QUESTION: Where does the polar Kerr formula come from, and what does a dielectric overcoat do to it?

I have a thick, perpendicularly magnetised metal electrode from a magnetic memory stack, and I reflect linearly polarised light from it at normal incidence. I want to justify

θ_K + iη_K = ε_xy / [(1 − ε_xx) √ε_xx]

including its sign. Can it be derived in two ways that do not lean on each other? And how does the result change if the electrode carries a transparent overcoat?

ANSWER

SETUP AND CONVENTIONS

Fields vary as exp(−iωt), and k = ω/c. Light travels along +z from vacuum. The magnet fills z > 0, is magnetised along z, and is thick enough that no wave returns from its back. The permeability is μ₀. The in-plane part of the relative permittivity tensor is

ε_yy = ε_xx,  ε_yx = −ε_xy.

For a transverse wave along z, Maxwell's equations give

E_x″ + k²(ε_xx E_x + ε_xy E_y) = 0
E_y″ + k²(ε_xx E_y − ε_xy E_x) = 0.

Write n = √ε_xx, with the root chosen so that Im n ≥ 0 and, for real n, n > 0. The incident field is along x. Define the complex Kerr angle by the reflected components in the fixed x, y axes:

Φ = E_y/E_x (reflected).

For |Φ| ≪ 1, set Φ = θ_K + iη_K. Turning the axes by θ_K from x towards y changes the field from (1, θ_K + iη_K) to (1, iη_K) at first order. That is an ellipse aligned with the new axes, with signed axis ratio η_K. So θ_K is the rotation and η_K the ellipticity. An observer who receives the reflected beam sees a positive θ_K as clockwise.

ROUTE 1: CIRCULAR EIGENMODES

Step 1. Apply the tensor to the circular vectors e± = (1, ±i)/√2. Each is returned unchanged apart from a factor, so each travels with its own index:

n±² = ε_xx ± iε_xy.

Step 2. Tangential E and H are continuous at z = 0, and H is proportional to dE/dz. For unit incident amplitude this means 1 + r± = t± and 1 − r± = n± t±. Hence

r± = (1 − n±)/(1 + n±).

Step 3. The incident x-polarised field is (e₊ + e₋)/√2. The reflected field is therefore (r₊e₊ + r₋e₋)/√2, with components

E_x = (r₊ + r₋)/2,  E_y = i(r₊ − r₋)/2.

Step 4. Divide, and insert r±:

Φ = i(r₊ − r₋)/(r₊ + r₋) = −i(n₊ − n₋)/(1 − n₊n₋).  (1)

Since n₊² − n₋² = 2iε_xy, this is also

Φ = 2ε_xy / [(n₊ + n₋)(1 − n₊n₋)].  (2)

Nothing has been expanded so far.

Step 5. To lowest order in ε_xy, n₊ + n₋ = 2n and n₊n₋ = n² = ε_xx. Therefore

Φ = ε_xy / [(1 − ε_xx) √ε_xx].  (3)

ROUTE 2: RADIATION FROM THE MAGNETIC POLARISATION

This route uses no circular modes. It treats ε_xy as a weak source that turns x-polarised light into y-polarised light. A coat costs no extra work, so let a nonmagnetic layer of real index m fill −d < z < 0. The bare magnet is d = 0.

Step 1. Without ε_xy, let u(z) be the field for unit incident amplitude at the front plane z = −d. If R is the reflected amplitude there and T the field at the magnet's surface, then

u(−d) = 1 + R,  u′(−d) = ik(1 − R),
u(z) = T exp(iknz) for z > 0.

Step 2. At first order E_x = u, because E_y is itself of first order and acts back on E_x only at second order. With ε(z) = m² in the coat and ε_xx in the magnet,

E_y″ + k²ε(z)E_y = k²ε_xy u (source in z > 0 only),
u″ + k²ε(z)u = 0.

Step 3. Multiply the first equation by u and the second by E_y, subtract, and integrate from −d to infinity. The terms in ε(z) cancel:

[uE_y′ − E_y u′] from −d to ∞ = k²ε_xy ∫₀^∞ u² dz.

Step 4. For Im n > 0 the bracket vanishes at infinity. No y-polarised light comes in, so at the front plane E_y = ρ and E_y′ = −ikρ, where ρ is the reflected y amplitude. The left side becomes

ikρ(1 + R) + ikρ(1 − R) = 2ikρ.

Step 5. The integral is T² ∫₀^∞ exp(2iknz) dz = iT²/(2kn). Hence

ρ = ε_xy T²/(4n),  Φ = ρ/R = ε_xy T²/(4nR).  (4)

Step 6. For the bare magnet, continuity gives T = 2/(1 + n) and R = (1 − n)/(1 + n). Then

ρ = ε_xy/[n(1 + n)²],
Φ = ε_xy/[n(1 + n)(1 − n)] = ε_xy/[(1 − ε_xx) √ε_xx],

which is (3), with the same sign.

WHAT EACH ROUTE ASSUMES

Both: normal incidence, linear local response, permeability μ₀, a sharp surface, in-plane isotropy apart from ε_xy, and no light returning from the back.

Route 1 also needs a uniform magnet, so that each circular mode has a single index. It needs small ε_xy only in Step 5. Expanding (2) shows the conditions: |ε_xy| ≪ |ε_xx| and |ε_xy|² ≪ |ε_xx(1 − ε_xx)|. Reading Φ as two angles needs |Φ| ≪ 1 as well.

Route 2 needs small ε_xy from the start, and Im n > 0 for the integral. A transparent magnet is the limit Im n → 0⁺. In return, ε_xy may vary with depth: it then stays under the integral in Step 3.

The sign belongs to the conventions. Reversing the sign definition of ε_xy, or measuring θ_K from y towards x with ε_xy kept, changes it. Writing r± with the opposite overall sign does not, because Φ is a ratio.

WHAT THE FORMULA SAYS

Near ε_xx = 1 the converted amplitude ρ tends to ε_xy/4 while the ordinary reflection r tends to zero. The ratio grows because its denominator disappears. At ε_xx = 1 itself (3) fails, and (2) gives Φ ≈ −2/ε_xy for small ε_xy: the reflected light is mainly y-polarised, and Φ is no longer a small angle.

Near ε_xx = 0 the ordinary reflection tends to 1, but ρ grows as 1/n. At ε_xx = 0, (3) fails again. For a lossless medium with iε_xy = g > 0, (1) gives the finite value |Φ| = √[2g/(1 + g²)].

A lossless medium has a Hermitian tensor, so ε_xx is real and ε_xy imaginary. If it is transparent, ε_xx > 0, then (3) is imaginary: there is ellipticity and no rotation at this order. If ε_xx < 0, n is imaginary and (3) is real: there is rotation and no ellipticity. "Lossless" alone therefore does not remove the rotation.

WITH THE OVERCOAT

Take a quarter-wave coat, kmd = π/2. The field in the coat that matches the magnet at z = 0 is

u = T[cos(kmz) + i(n/m) sin(kmz)].

At z = −d this gives 1 + R = −inT/m and 1 − R = −imT. Solving,

T = 2im/(n + m²),  R = (n − m²)/(n + m²).

Equation (4) becomes

Φ_coated = m²ε_xy / [(m⁴ − ε_xx) √ε_xx].  (5)

The zero of the ordinary reflection has moved from ε_xx = 1 to ε_xx = m⁴. Relative to the bare magnet,

Φ_coated/Φ_bare = m²(1 − ε_xx)/(m⁴ − ε_xx).

For a worked case, take a model electrode at a wavelength of 640 nm with assumed ε_xx = −12 + 18i and ε_xy = 0.3 + 0.2i, and a coat of assumed index m = 1.9. The quarter-wave thickness is λ/(4m) = 84.2 nm.

Bare: θ_K = 0.180°, η_K = 0.0877°, reflectance |R|² = 0.675.
Coated: θ_K = 0.516°, η_K = 0.0685°, reflectance |R|² = 0.373.

For the bare electrode, (2) and (3) differ by a relative amount of 1.7 × 10⁻⁴.

In this model the coat multiplies |Φ| by 2.60. Two things contribute: the converted amplitude |ρ| rises by a factor of 1.93, and the ordinary amplitude |R| falls to 0.743 of its bare value. The rotation rises while the ellipticity falls, because the coat also changes the phase of Φ. A larger Kerr angle on the coated electrode is therefore no sign of a larger ε_xy: the same magnet gives both readings.

Does a quarter-wave coat give the largest rotation? The plot shows θ_K and η_K from (4) against the coat thickness d, with the model electrode's ε_xx and ε_xy, m = 1.9 and the wavelength of 640 nm held fixed. The rotation peaks at a thickness below the quarter-wave value, while the ellipticity first rises well above its bare value and drops below it only just before the quarter-wave thickness.

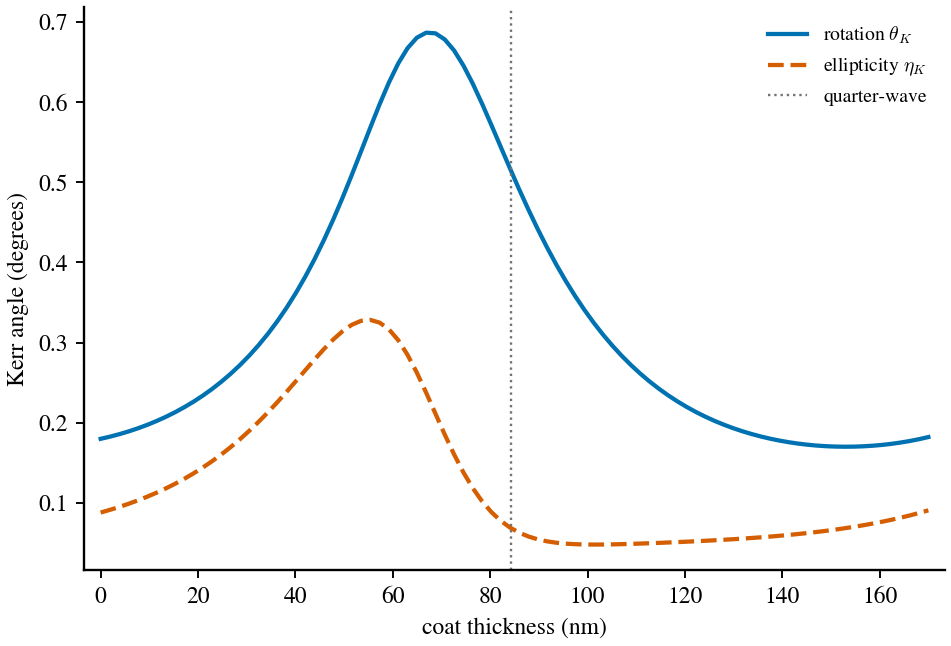

